# The rigid bender: Hougen–Bunker–Johns Hamiltonian and pseudopotential

## Premises and conventions

A rigid bender is a triatomic molecule of point nuclei with fixed bond lengths, free to rotate and to bend. The bending coordinate $\rho$ is $\pi$ minus the bond angle, so $0\le\rho\le\pi$ and $\rho=0$ is the linear configuration. The potential $V$ is a smooth function of $\cos\rho$. The centre of mass rests at the origin, and the molecule lies in the $yz$ plane of a right-handed molecule-fixed frame. A prime means $\partial/\partial\rho$.

The classical kinetic energy $T$ defines a metric on four coordinates: $\rho$ and three Euler angles. We take the quantum kinetic energy to be $-\hbar^2/2$ times the Laplace–Beltrami operator of this metric, acting on bounded wavefunctions $\Psi$. The results below hold under these premises. The rotational quantum number is $J$, and $K\ge0$ is the magnitude of the angular momentum along $z$ in units of $\hbar$.

## Problem 1. Remove the bend–rotation coupling

Nucleus $i$ has mass $m_i$ and position $\mathbf a_i(\rho)$ in a frame that turns with angular velocity $\boldsymbol\omega$. Find $T$, and choose the frame so that no term contains both $\boldsymbol\omega$ and $\dot\rho$.

**Solution.** The velocity of nucleus $i$ is $\boldsymbol\omega\times\mathbf a_i+\dot\rho\,\mathbf a_i'$. Squaring and summing gives

$$2T=\boldsymbol\omega\cdot\mathbf I\,\boldsymbol\omega+2\dot\rho\,\boldsymbol\omega\cdot\mathbf C+I_{\rho\rho}\dot\rho^2,$$

where $\mathbf I$ is the inertia tensor and

$$\mathbf C=\sum_i m_i\,\mathbf a_i\times\mathbf a_i',\qquad I_{\rho\rho}=\sum_i m_i|\mathbf a_i'|^2 .$$

Both $\mathbf a_i$ and $\mathbf a_i'$ lie in the $yz$ plane, so $\mathbf C$ points along $x$. Redefine the frame by rotating all positions about $x$ through an angle $\varepsilon(\rho)$. This adds $\varepsilon'\,\mathbf e_x\times\mathbf a_i$ to each derivative and changes $C_x$ into $C_x+\varepsilon'I_{xx}$. The coupling therefore vanishes at every $\rho$ if

$$\varepsilon'=-C_x/I_{xx}. \tag{1}$$

Since $I_{xx}>0$, one integration gives such a frame.

## Problem 2. The inertia matrix of XY₂

The central atom has mass $M$, each end atom has mass $m$, and both bonds have length $r$. Put $y$ along the bisector of the bond angle. Show that $\mathbf C=0$, and find the determinant $g$ of the $4\times4$ matrix of $2T$ in the velocities $(\omega_x,\omega_y,\omega_z,\dot\rho)$.

**Solution.** Define

$$\kappa=\frac{M}{M+2m},\qquad \delta=\frac{m}{M+m},\qquad\text{so that}\quad \kappa=\frac{1-\delta}{1+\delta}.$$

The end atoms are at $y=-\kappa r\sin(\rho/2)$, $z=\pm r\cos(\rho/2)$. The central atom is at $y=(1-\kappa)r\sin(\rho/2)$, $z=0$.

The two end atoms contribute opposite amounts to $C_x=\sum_i m_i(y_iz_i'-z_iy_i')$ and to $\sum_i m_iy_iz_i$, and the central atom contributes to neither. These axes are thus free of coupling and are also principal axes. Starting instead with $z$ along one bond, we would find $|\varepsilon'|=1/2$ from (1), which turns the frame back to the bisector.

The matrix is diagonal, with elements

$$I_{xx}=\frac{2mr^2(1+\delta\cos\rho)}{1+\delta},\qquad I_{yy}=mr^2(1+\cos\rho),$$

$$I_{zz}=\kappa mr^2(1-\cos\rho),\qquad I_{\rho\rho}=\frac{mr^2(1-\delta\cos\rho)}{2(1+\delta)}. \tag{2}$$

Its determinant, which includes the bending element, is

$$g=I_{xx}I_{yy}I_{zz}I_{\rho\rho}=\frac{\kappa m^4r^8}{(1+\delta)^2}\,\sin^2\rho\,(1-\delta^2\cos^2\rho). \tag{3}$$

We write $\mu_{aa}=1/I_{aa}$ for $a=x,y,z$, and $\mu_{\rho\rho}=1/I_{\rho\rho}$.

## Problem 3. Quantise

Find the volume element and the Hamiltonian that acts on $\Psi$.

**Solution.** The components of $\boldsymbol\omega$ are linear in the rates of the Euler angles $(\alpha,\beta,\gamma)$, with a determinant of magnitude $\sin\beta$. The metric has determinant $g\sin^2\beta$, and the volume element is $g^{1/2}d\rho\,d\tau$ with $d\tau=\sin\beta\,d\alpha\,d\beta\,d\gamma$.

The classical momenta $I_{aa}\omega_a$ and $I_{\rho\rho}\dot\rho$ become the molecule-fixed angular momentum operators $J_a$ and $J_\rho=-i\hbar\,\partial/\partial\rho$. The Laplace–Beltrami kinetic energy is the operator with the quadratic form

$$\langle T\rangle=\frac12\int\Big(\mu_{\rho\rho}|J_\rho\Psi|^2+\sum_a\mu_{aa}|J_a\Psi|^2\Big)g^{1/2}d\rho\,d\tau .$$

The $J_a$ are Hermitian with respect to $d\tau$ and commute with functions of $\rho$. In the first term we integrate by parts, using the fact that $g$ vanishes at both ends of the interval. The Hamiltonian for the weighted volume element is

$$H_g\Psi=-\frac{\hbar^2}{2}g^{-1/2}\big(g^{1/2}\mu_{\rho\rho}\Psi'\big)'+\frac12\sum_a\mu_{aa}J_a^2\Psi+V\Psi . \tag{4}$$

## Problem 4. Change to the volume element $d\rho$

Find the Hamiltonian for a wavefunction $\psi$ normalised with $d\rho\,d\tau$.

**Solution.** Put $f=g^{1/4}$ and $\psi=f\Psi$, so that $|\psi|^2=|\Psi|^2g^{1/2}$. The operator $H=fH_gf^{-1}$ has the same eigenvalues as $H_g$. The rotational terms and $V$ commute with $f$. For the bending term, with $\mu=\mu_{\rho\rho}$,

$$\frac1f\Big[\mu f^2\Big(\frac\psi f\Big)'\Big]'=\frac1f\big[\mu f\psi'-\mu f'\psi\big]'=(\mu\psi')'-\frac{(\mu f')'}{f}\,\psi , \tag{5}$$

because the two terms $\mu f'\psi'$ cancel. Multiplying by $-\hbar^2/2$ gives the Hougen–Bunker–Johns rigid-bender Hamiltonian of XY₂:

$$H=\frac12J_\rho\,\mu_{\rho\rho}J_\rho+\frac12\sum_a\mu_{aa}J_a^2+V+U, \tag{6}$$

$$U=\frac{\hbar^2}{2}\,g^{-1/4}\frac{d}{d\rho}\Big[\mu_{\rho\rho}\frac{d\,g^{1/4}}{d\rho}\Big]. \tag{7}$$

The pseudopotential $U$ multiplies $\psi$ as $V$ does, but it comes from the kinetic energy and depends on the masses. A constant factor in $g$ cancels from it.

## Problem 5. Approach linearity

Evaluate $U$ for XY₂. Find the part of (6) that is singular at $\rho=0$, and the behaviour of $\psi$ there.

**Solution.** With $w=f'/f=g'/(4g)$, equations (7) and (3) give

$$U=\frac{\hbar^2}{2}\big[\mu_{\rho\rho}(w'+w^2)+\mu_{\rho\rho}'w\big],\qquad w=\frac{\cot\rho}{2}+\frac{\delta^2\sin\rho\cos\rho}{2(1-\delta^2\cos^2\rho)}. \tag{8}$$

Let $\mu_0=\mu_{\rho\rho}(0)=2/(\kappa mr^2)$. For small $\rho$,

$$\mu_{\rho\rho}=\mu_0+O(\rho^2),\qquad \mu_{zz}=\frac{\mu_0}{\rho^2}+O(1),\qquad w=\frac1{2\rho}+O(\rho).$$

Hence $w'+w^2=-1/(4\rho^2)+O(1)$, while $\mu_{\rho\rho}'w$, $\mu_{xx}$ and $\mu_{yy}$ stay bounded. The singular terms are $U$ and the rotation about $z$. For a component with given $K$ they combine into

$$\frac12\mu_{zz}\hbar^2K^2+U=\frac{\hbar^2\mu_0}{2}\,\frac{K^2-\tfrac14}{\rho^2}+O(1). \tag{9}$$

This term is attractive for $K=0$ and repulsive for $K\ge1$.

For $\psi\propto\rho^s$, the second derivative balances (9) when $s(s-1)=K^2-\tfrac14$, that is, $s=\tfrac12\pm K$. At $K=0$ the second solution is $\rho^{1/2}\ln\rho$. Since $\Psi\propto\psi/\rho^{1/2}$ must be bounded,

$$\psi\propto\rho^{K+1/2},\qquad \Psi\propto\rho^K .$$

A $K=0$ state thus has a finite, nonzero $\Psi$ at linearity. Without $U$ its exponents would be $s=0$ and $s=1$, and $\Psi$ would diverge or vanish there.

## Problem 6. The level pattern of a linear molecule

As a reference, take a constant $\mu_{\rho\rho}=\mu_0$, the singular term of (9) and the potential $\Omega^2\rho^2/(2\mu_0)$ on $0<\rho<\infty$, with no other terms. Find the levels $E_{v,K}$, where $v$ counts the interior nodes of $\psi$. Compare the bending interval $\Delta_v=E_{v+1,0}-E_{v,0}$ with the separation $S_v=E_{v,1}-E_{v,0}$.

**Solution.** With $\xi=\rho\sqrt{\Omega/(\hbar\mu_0)}$ the Hamiltonian is

$$\frac{\hbar\Omega}{2}\Big(-\frac{d^2}{d\xi^2}+\frac{K^2-\tfrac14}{\xi^2}+\xi^2\Big).$$

Substituting $\psi=\xi^{K+1/2}e^{-\xi^2/2}F(\xi^2)$ gives Laguerre's equation for $F$. The normalisable solutions are $F=L_v^K$, with

$$E_{v,K}=\hbar\Omega\,(2v+K+1). \tag{10}$$

These are the levels of a two-dimensional oscillator with $2v+K$ quanta. Each $K=1$ level lies midway between two $K=0$ levels, so $S_v/\Delta_v=1/2$.

## Problem 7. Turn the Hamiltonian into a matrix

Reduce (6) to one dimension for $J=0$ and for one $J=1$ state with $K=1$. Then find a basis that satisfies the condition at linearity.

**Solution.** For $J=1$ in the Cartesian basis, each $J_a^2$ is diagonal, with the value 0 on state $a$ and $\hbar^2$ on the other two. We choose state $y$, which has $J_y^2=0$ and $J_x^2=J_z^2=\hbar^2$. The cases $J=K=0$ and $J=K=1$ are then both described by

$$H_K=\frac12J_\rho\,\mu_{\rho\rho}J_\rho+\frac{\hbar^2K^2}{2}(\mu_{xx}+\mu_{zz})+V+U. \tag{11}$$

Put $u=\cos\rho$ and $\psi=\sqrt{\sin\rho}\,\chi(u)$, so that $\chi$ is normalised with $du$. Define

$$B=\frac{\hbar^2}{2mr^2},\qquad b=\frac{\hbar^2\mu_{\rho\rho}}{2}=\frac{2B(1+\delta)}{1-\delta u},$$

$$p=1-u^2,\qquad q=(1-\delta^2u^2)^{1/4}.$$

By (3), $f\propto q\sqrt{\sin\rho}$. Applying (5) with $\sqrt{\sin\rho}$ in place of $f$ turns the bending term and $U$ together into

$$-\partial_u(pb\,\partial_u\chi)+q^{-1}\big[\partial_u(pb\,\partial_uq)\big]\chi .$$

Now introduce the operator

$$\Lambda=-\partial_u\,p\,\partial_u+\frac{K^2}{2(1-u)}.$$

The product rule and the relation $\hbar^2\mu_{zz}/2=b/[2(1-u)]+\delta b/[2(1-\delta)]$ give the Hamiltonian acting on $\chi$ as $\tfrac12(b\Lambda+\Lambda b)+W$, with

$$W=V+\frac12\partial_u(p\,\partial_ub)+\frac{\partial_u(pb\,\partial_uq)}{q}+K^2\Big[\frac{\delta b}{2(1-\delta)}+\frac{B(1+\delta)}{2(1+\delta u)}\Big]. \tag{12}$$

Both $b$ and $W$ are smooth on $-1\le u\le1$.

The bounded eigenfunctions of $\Lambda$ are $(1-u)^{K/2}P_n^{(K,0)}(u)$, with Jacobi polynomials $P_n^{(K,0)}$ and $n=0,1,\dots$ Their eigenvalues are $(n+K/2)(n+K/2+1)$, and each gives $\psi\propto\rho^{K+1/2}$. After normalisation, the Jacobi recurrence makes $u$ a symmetric tridiagonal matrix:

| $K$ | $u_{nn}$ | $u_{n-1,n}$ |
|---|---|---|
| 0 | $0$ | $n/\sqrt{4n^2-1}$ |
| 1 | $-1/[(2n+1)(2n+3)]$ | $\sqrt{n(n+1)}/(2n+1)$ |

We keep $N$ basis functions, evaluate $b$ and $W$ as functions of this matrix, and diagonalise.

## Problem 8. High bending levels of a model of H₂O

Take the masses $m$ = 1.0078 amu and $M$ = 15.995 amu. Assume a bond length of 0.96 Å, an equilibrium bond angle of 105°, and the potential

$$V=V_0\Big(\frac{\cos\rho-\cos\rho_e}{1-\cos\rho_e}\Big)^2 ,$$

where $\rho_e$ is the equilibrium value of $\rho$. The barrier to linearity has the assumed height $V_0/hc$ = 11000 cm⁻¹. Follow $\Delta_v$ and $S_v$ through the barrier for this model.

**Solution.** Energies are quoted as $E/hc$ and measured from the minimum of $V$. The inputs give $\delta$ = 0.0593 and $B$ = 18.15 cm⁻¹. The coefficient $\hbar^2\mu_0/2$ in (9) is 40.87 cm⁻¹, and (8) gives $U(\rho_e)$ = −20.6 cm⁻¹. Diagonalising with $N$ = 36 gives the following values, all in cm⁻¹.

| $v$ | $E_{v,0}$ | $\Delta_v$ | $S_v$ |
|---|---|---|---|
| 0 | 821.7 | 1658.3 | 38.5 |
| 1 | 2480.0 | 1605.1 | 41.9 |
| 2 | 4085.1 | 1546.0 | 46.7 |
| 3 | 5631.1 | 1477.9 | 53.9 |
| 4 | 7109.0 | 1393.6 | 66.3 |
| 5 | 8502.6 | 1277.1 | 93.3 |
| 6 | 9779.6 | 1141.1 | 167.4 |
| 7 | 10920.7 | 1138.9 | 336.9 |
| 8 | 12059.6 | 1279.9 | 528.9 |
| 9 | 13339.5 | 1402.4 | 644.8 |
| 10 | 14741.9 | 1484.1 | 708.9 |

Equation (4), which contains no $U$, provides a check. Solving it by finite differences on two grids and extrapolating to zero step gives $E_{0,0}$ = 821.7 cm⁻¹, and a value of $E_{7,0}$ that differs from the table by 0.04 per cent.

The model has three features.

1. **The bending interval dips at the barrier.** The $K=0$ level nearest the barrier top is $v=7$. The interval $\Delta_v$ falls from $v=0$ to $v=6$ and rises from $v=7$ to $v=10$. The smallest interval in the table, 1138.9 cm⁻¹, therefore adjoins that level.

2. **The lowest level rotates as a bent molecule.** A rigid rotor frozen at $\rho_e$ has the separation $\hbar^2(\mu_{xx}+\mu_{zz})/2$ = 37.0 cm⁻¹, and $S_0$ lies within a tenth of this value.

3. **Above the barrier the levels approach the linear pattern.** The ratio $S_v/\Delta_v$ grows from 0.023 at $v=0$ to 0.30 at $v=7$ and 0.48 at $v=10$. The last value is close to the $1/2$ of (10), where one unit of $K$ counts as one quantum of the two-dimensional bend.

The effective potentials $V+U+\hbar^2K^2(\mu_{xx}+\mu_{zz})/2$ of (11), drawn for this model with its barrier of 11000 cm⁻¹, almost coincide with $V$ in the well but part near linearity, where the singular term (9) pulls the $K=0$ curve down and pushes the $K=1$ curve up. The level $E_{0,0}$ lies where the two curves are close together, so $S_0$ is small. At the energy $E_{7,0}$ the molecule reaches the region where they part, and $S_7$ is much larger.

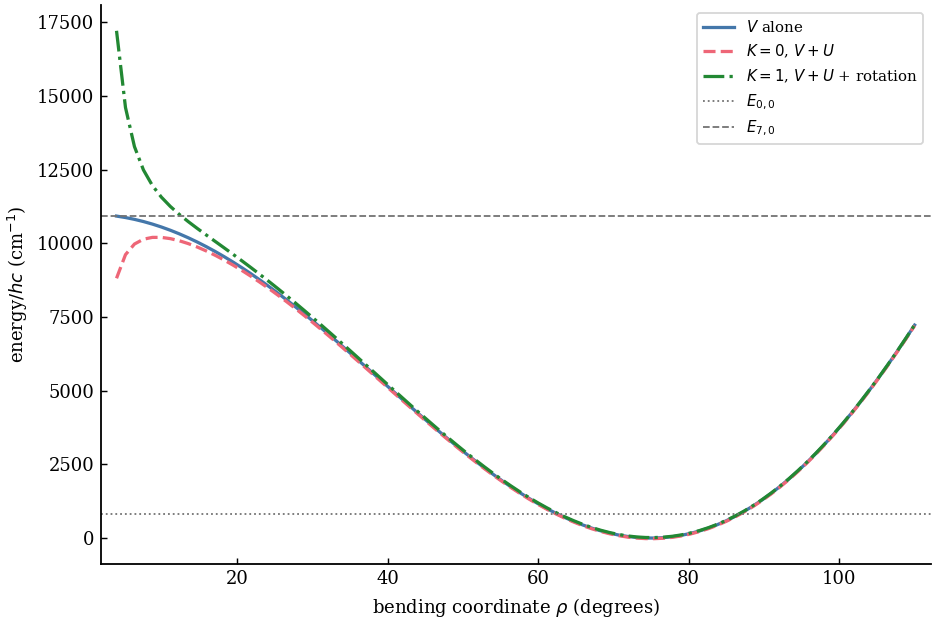

